# Margin comments: satellite widths from random period errors

**At "the width of satellite $n$".** Let $q$ be the momentum transfer along the growth axis, $\Lambda$ the mean period and $\sigma$ the rms period error, as a length. The claim is

$$w_n=\frac{(2\pi n)^2\sigma^2}{\Lambda^3},$$

where $w_n$ is the full width at half maximum (FWHM) of the intensity in $q$. The premises are single scattering, independent errors, one plane spacing $d$ in both layers, $\Lambda$ a whole multiple of $d$, and the same scattering amplitude for every period, constant across a satellite.

**At "an example": the problem.** Take a model GaAs/AlAs Bragg mirror grown by molecular beam epitaxy. These readings are made up for the exercise. $H_n$ is half the separation of satellites $+n$ and $-n$. $W_n$ is their common Lorentzian FWHM after the finite-stack factor, given below, has been removed.

| $n$ | $H_n$ (nm⁻¹) | $W_n$ (nm⁻¹) |
|---|---|---|
| 2 | 0.0839 | 0.00048 |
| 4 | 0.1674 | 0.00066 |
| 6 | 0.2514 | 0.00102 |
| 8 | 0.3350 | 0.00146 |
| 10 | 0.4190 | 0.00209 |

The standard errors are $u_H=$ 0.0002 nm⁻¹ and $u_W=$ 0.00002 nm⁻¹, independent for all readings. The instrument response is Lorentzian, with the same unknown FWHM $w_r$ at every order. Find $\Lambda$, $\sigma$ and $w_r$.

**At "whole lattice planes".** Write $q=G+\kappa$, with $G=2\pi m/d$ at the average Bragg peak and $m$ an integer. An error of $k$ planes contributes the phase factor

$$e^{i(G+\kappa)kd}=e^{2\pi imk}e^{i\kappa kd}=e^{i\kappa kd}.$$

Hence the offset $\kappa$ sets the damage, and the average peak, at $\kappa=0$, is not broadened. For a continuous Gaussian error the average would contain $q$ in place of $\kappa$.

**At "Gaussian".** Integers $k$ carry weights proportional to $e^{-k^2/2s^2}$, and $\sigma^2=d^2\langle k^2\rangle$. The weights are even in $k$, so

$$r=\langle e^{i\kappa kd}\rangle=1-\tfrac12\kappa^2\sigma^2+O(\kappa^4),\qquad g\equiv-\ln r\simeq\tfrac12\kappa^2\sigma^2 .$$

**At "summing over periods".** Two periods $p$ steps apart are separated by $p$ independent errors, so their mean phase factor is $r^{|p|}e^{ip\kappa\Lambda}$. A stack of $N$ periods has $N-|p|$ such pairs. This gives the finite-stack factor $1-|p|/N$ in the intensity per period. With that factor removed,

$$I\propto\sum_{p=-\infty}^{\infty}r^{|p|}e^{ip\kappa\Lambda}=\frac{\sinh g}{\cosh g-\cos\kappa\Lambda}.$$

**At "Lorentzian".** Set $\kappa\Lambda=2\pi n+t$ and hold $g$ at its value for $\kappa_n=2\pi n/\Lambda$. For small $g$ and $t$,

$$I\propto\frac{2g}{g^2+t^2}.$$

Half height lies at $t=\pm g$. Dividing the full width $2g$ by $\Lambda$ gives $w_n=\kappa_n^2\sigma^2/\Lambda$, which is the claim.

**At "small broadening".** With $g$ held fixed, half height requires $\sin(t/2)=\pm\sinh(g/2)$, so the FWHM is

$$\frac4\Lambda\arcsin\!\left(\sinh\frac g2\right)=\frac{2g}{\Lambda}\left(1+\frac{g^2}{12}+\dots\right).$$

The condition is therefore $g\ll1$.

**At "instrument response".** Convolution with the response multiplies the correlation at separation $p\Lambda$ by $e^{-w_r|p|\Lambda/2}$. The error factor is $r^{|p|}=e^{-w_n|p|\Lambda/2}$. The exponents add, hence

$$W_n=w_r+b\,n^2,\qquad b=\frac{4\pi^2\sigma^2}{\Lambda^3}.$$

**At "solving for the parameters".** Least squares on $H_n=2\pi n/\Lambda$ gives

$$\Lambda=2\pi\,\frac{\sum n^2}{\sum nH_n},\qquad \frac{u_\Lambda}{\Lambda}=\frac{\Lambda}{2\pi}\frac{u_H}{\sqrt{\sum n^2}} .$$

With $X=n^2$, mean $\bar X$ and $S=\sum(X-\bar X)^2$, the widths give

$$b=\frac{\sum(X-\bar X)W_n}{S},\quad w_r=\bar W-b\bar X,\quad \sigma=\frac{\sqrt{b\Lambda^3}}{2\pi}.$$

**At "errors".** Since $b$ is linear in the readings, its variance is $u_W^2\sum(X-\bar X)^2/S^2$, so $u_b=u_W/\sqrt S$. Likewise $u_{w_r}=u_W\sqrt{1/5+\bar X^2/S}$. Differentiating $\ln\sigma$ gives, to first order,

$$\left(\frac{u_\sigma}{\sigma}\right)^2=\left(\frac{u_b}{2b}\right)^2+\left(\frac{3u_\Lambda}{2\Lambda}\right)^2 .$$

The two terms under the squares are 0.0077 and 4.8 × 10⁻⁴; the width readings dominate.

**At "the answer".**

- $\Lambda=$ 149.99 ± 0.05 nm
- $\sigma=$ 1.198 ± 0.009 nm
- $w_r=$ 0.00040 ± 0.00001 nm⁻¹

With an assumed plane spacing of 0.28 nm, $\sigma$ corresponds to 4.3 planes in this model.

The two lines are parallel, separated vertically by the instrument width $w_r=$ 0.00040 nm⁻¹. The upper one is the least-squares fit to the readings $W_n$, plotted against $n^2$; the lower one is the intrinsic width $w_n$, with $\Lambda$ and $\sigma$ fixed at the values found above.

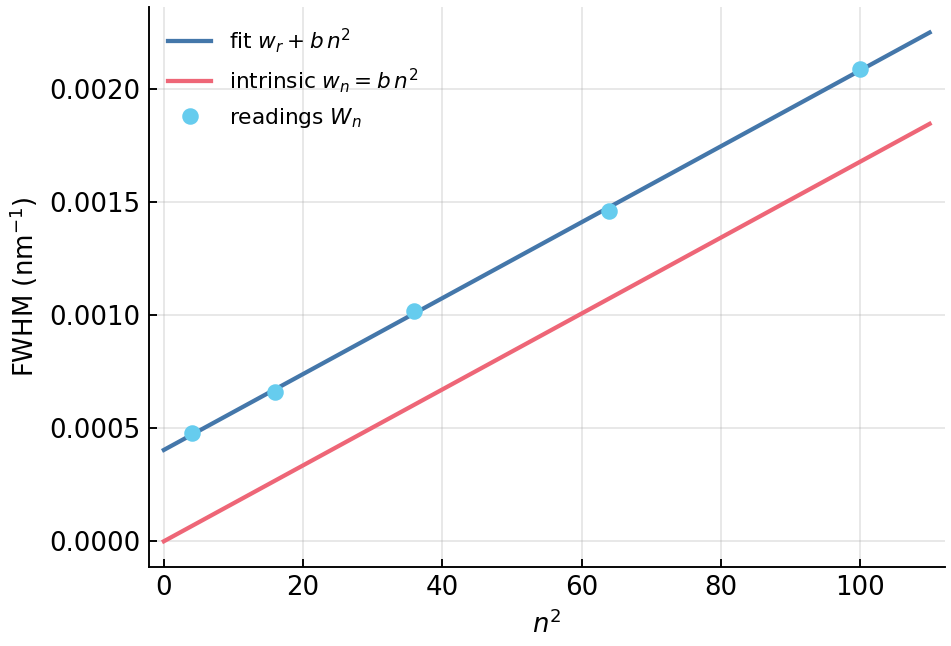

**At "is the approximation consistent?".** At $n=10$ the inferred parameters give $g=$ 0.13. The full expression for $I$, with $g=\kappa^2\sigma^2/2$ varying across the satellite, has an intrinsic FWHM of 0.001680 nm⁻¹, against 0.001678 nm⁻¹ from the formula. The difference is smaller than $u_W$.